# Copper thickness from sheet conductance: what moves the offset?

**Question.** An eddy-current sensor reads the sheet conductance of a copper film at 60 °C during polishing and multiplies it by the bulk resistivity to obtain a thickness. Electron scattering at the film surfaces makes this thickness read low. How do the reading and the inferred removal rate respond if I change, one at a time, the temperature, the surface specularity or the film thickness?

## Premises

I write $t$ for the true thickness, $t_a$ for the inferred one, and $\delta=t-t_a$ for the offset, so positive $\delta$ means a low reading. The in-plane field is uniform through the film and slow compared with electron relaxation. The Fermi surface is spherical, the bulk mean free path is $l$, and both surfaces reflect a fraction $p$ of electrons specularly, with $0\le p<1$. The remaining electrons leave the surface without drift.

For numbers I use a model film:

- The starting thickness is 500 nm, and the assumed specularity is $p=$ 0.2.
- The assumed mean free path is 40 nm at 20 °C.
- Phonons alone scatter in the bulk. The Bloch–Grüneisen law then gives
$$\frac1l\propto B(y)=y\int_0^1\frac{s^5\,ds}{4\sinh^2(sy/2)},\qquad y=\frac{\Theta}{T}.$$
- For $\Theta$ I assume the compiled Debye temperature of copper, 343 K (listed by Wikipedia, temperature not stated).

At 60 °C this gives $l=$ 34.6 nm. All results below are those of the model film.

## The offset

Let $\mu$ be the absolute cosine of the angle between an electron's velocity and the film normal. In the relaxation-time Boltzmann equation, electrons moving away from the surface at $z=0$ carry the bulk drift times
$$1-A\,e^{-z/(l\mu)}.$$
By mirror symmetry, electrons arriving at $z=0$ have the same drift as those arriving at $z=t$. With $x=e^{-t/(l\mu)}$, the surface condition is therefore
$$1-A=p(1-Ax)\quad\Rightarrow\quad A=\frac{1-p}{1-px}.$$

Integrating the missing drift over the thickness gives $l\mu A(1-x)$. The current weight of each direction is $\tfrac32(1-\mu^2)\,d\mu$, which integrates to 1 over $0<\mu<1$. Hence
$$\delta=\frac{3l(1-p)}{2}\int_0^1\mu(1-\mu^2)\frac{1-x}{1-px}\,d\mu .$$

For $t\gg l$, $x$ vanishes and the integral becomes $\tfrac14$:
$$\boxed{\;\delta_\infty=\tfrac38\,l(1-p)\;}$$

What does the thickness dependence amount to? Since $x\le e^{-t/l}$,
$$0\le\delta_\infty-\delta\le\delta_\infty e^{-t/l}.$$
Differentiating $\delta$ gives the fractional shortfall of the inferred removal rate:
$$b=\frac{d\delta}{dt}=\frac{3(1-p)^2}{2}\int_0^1(1-\mu^2)\frac{x}{(1-px)^2}\,d\mu\le e^{-t/l}.$$
The ratio of inferred to true rate is $1-b$, provided the resistivity used in the conversion is that of the bulk at the film temperature.

## Predictions by reasoning

**A. Cool the film to 20 °C and update the bulk resistivity.** Fewer phonons scatter the electrons, so $l$ grows. Each surface then disturbs the drift to a greater depth. The offset rises in proportion to $l$, and the reading falls. The offset is still nearly constant in $t$, so the rate should stay put.

**B. Raise $p$ to an assumed 0.6 at both surfaces.** More electrons keep their drift on reflection. The offset scales with $1-p$, so it should halve and the reading should rise.

**C. Halve the thickness.** The disturbed layers at the two surfaces remain well separated on the scale of $l$. I expect the same offset in nanometres, hence twice the fractional thickness error, and no visible change in rate.

**D. Thin the film to $t=l$.** The disturbed layers now overlap. Some electrons reach the opposite surface before regaining the bulk drift, so the two losses no longer add in full. The offset shrinks as the film thins. The reading therefore falls more slowly than the film, and the inferred rate is low. The bounds limit both the fractional loss of offset and the rate shortfall to $e^{-1}$.

**E. Cool as in A, but leave the old resistivity in the conversion.** This is a different kind of error. The film conducts better, and the sensor interprets the extra conductance as extra copper. That multiplies the reading instead of shifting it, so the rate must now be biased high.

## Calculation

I evaluate the full integrals for A to D and compare them with $\delta_\infty$. Conditions not named in a row are those of the starting film.

| Case | $\delta_\infty$ (nm) | full $\delta$ (nm) | inferred/true rate |
|---|---:|---:|---:|
| Start: 60 °C, 500 nm | 10.4 | 10.4 | 1.0000 |
| A: 20 °C, resistivity updated | 12 | 12.0 | 1.0000 |
| B: $p=$ 0.6 | 5.19 | 5.19 | 1.0000 |
| C: 250 nm | 10.4 | 10.4 | 1.0000 |
| D: $t=l=$ 34.6 nm | 10.4 | 9.02 | 0.9349 |

The signs come out as predicted. Cooling changes the offset by +1.62 nm. Raising the specularity lowers it by 5.19 nm. In case D the inferred rate is low by 6.51 percent, inside the bound.

Film thickness $t$ is varied in the plot of the full offset $\delta$, with temperature and specularity held fixed along each curve: 60 °C and $p=$ 0.2 as at the start, 20 °C and the same $p$ for A, and 60 °C and $p=$ 0.6 for B. Each offset grows with thickness and then levels off, so cooling or a change of specularity shifts the thick-film reading by a constant amount. At $t=l$ the curve for the starting conditions is still below its limit $\delta_\infty$ and rising, which is the rate shortfall of case D.

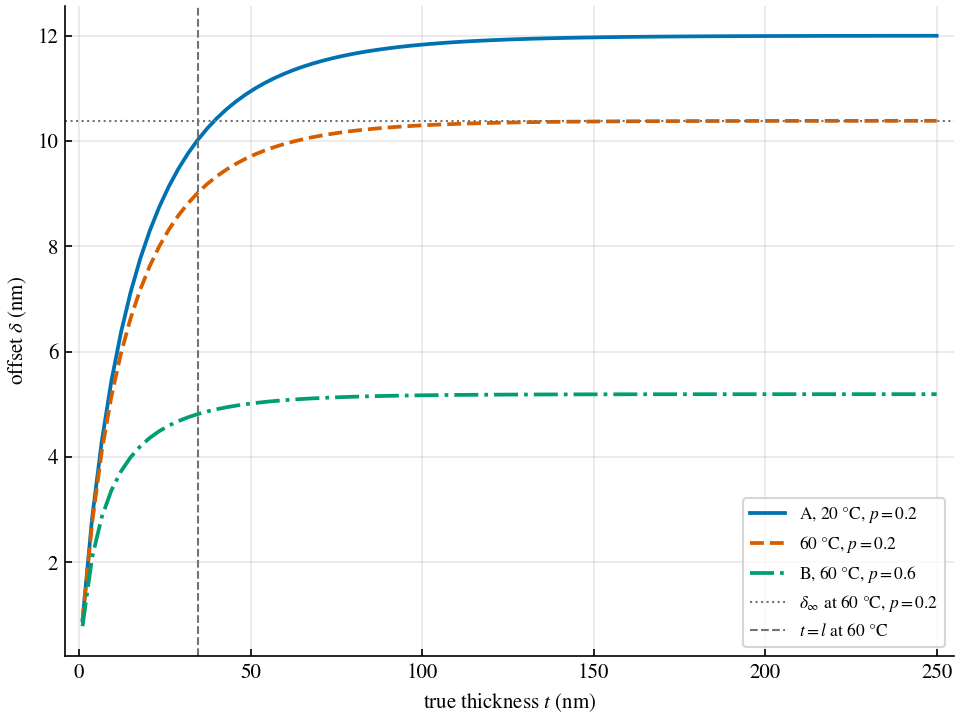

The rate bound also gives me a sufficient thickness condition. If $t>2l\ln10$, then $b$ is below 1 percent. At 60 °C this means $t>$ 159 nm.

For E, I need the ratio of bulk resistivities. At fixed carrier density and Fermi momentum, bulk conductivity is proportional to $l$. With subscripts $h$ for 60 °C and $c$ for 20 °C,
$$g=\frac{\rho_h}{\rho_c}=\frac{l_c}{l_h}=1.156.$$
In the thick-film limit the stale conversion gives
$$t_a=g\,(t-g\,\delta_{\infty,h}),$$
where $\delta_{\infty,h}$ is the offset at 60 °C. Relative to the starting reading, the change is
$$\Delta t_a=(g-1)t-(g^2-1)\delta_{\infty,h}.$$
It is positive for $t>(g+1)\delta_{\infty,h}$, a condition the starting film meets. For that film $\Delta t_a=$ +74.4 nm, and the inferred rate is high by 15.6 percent.

## What I take from this

Cooling can move the reading either way. With the resistivity updated, the longer mean free path lowers the reading by a nearly constant amount and leaves the thick-film rate unbiased. With the resistivity left at its 60 °C value, the starting film reads thicker and appears to polish faster.

For stopping at a set reading $t_s$ with the correct resistivity and $t\gg l$, the remaining copper is
$$t=t_s+\tfrac38\,l(1-p).$$
Adding this offset to the reading corrects the endpoint. It leaves the inferred rate unchanged, because the added term is constant.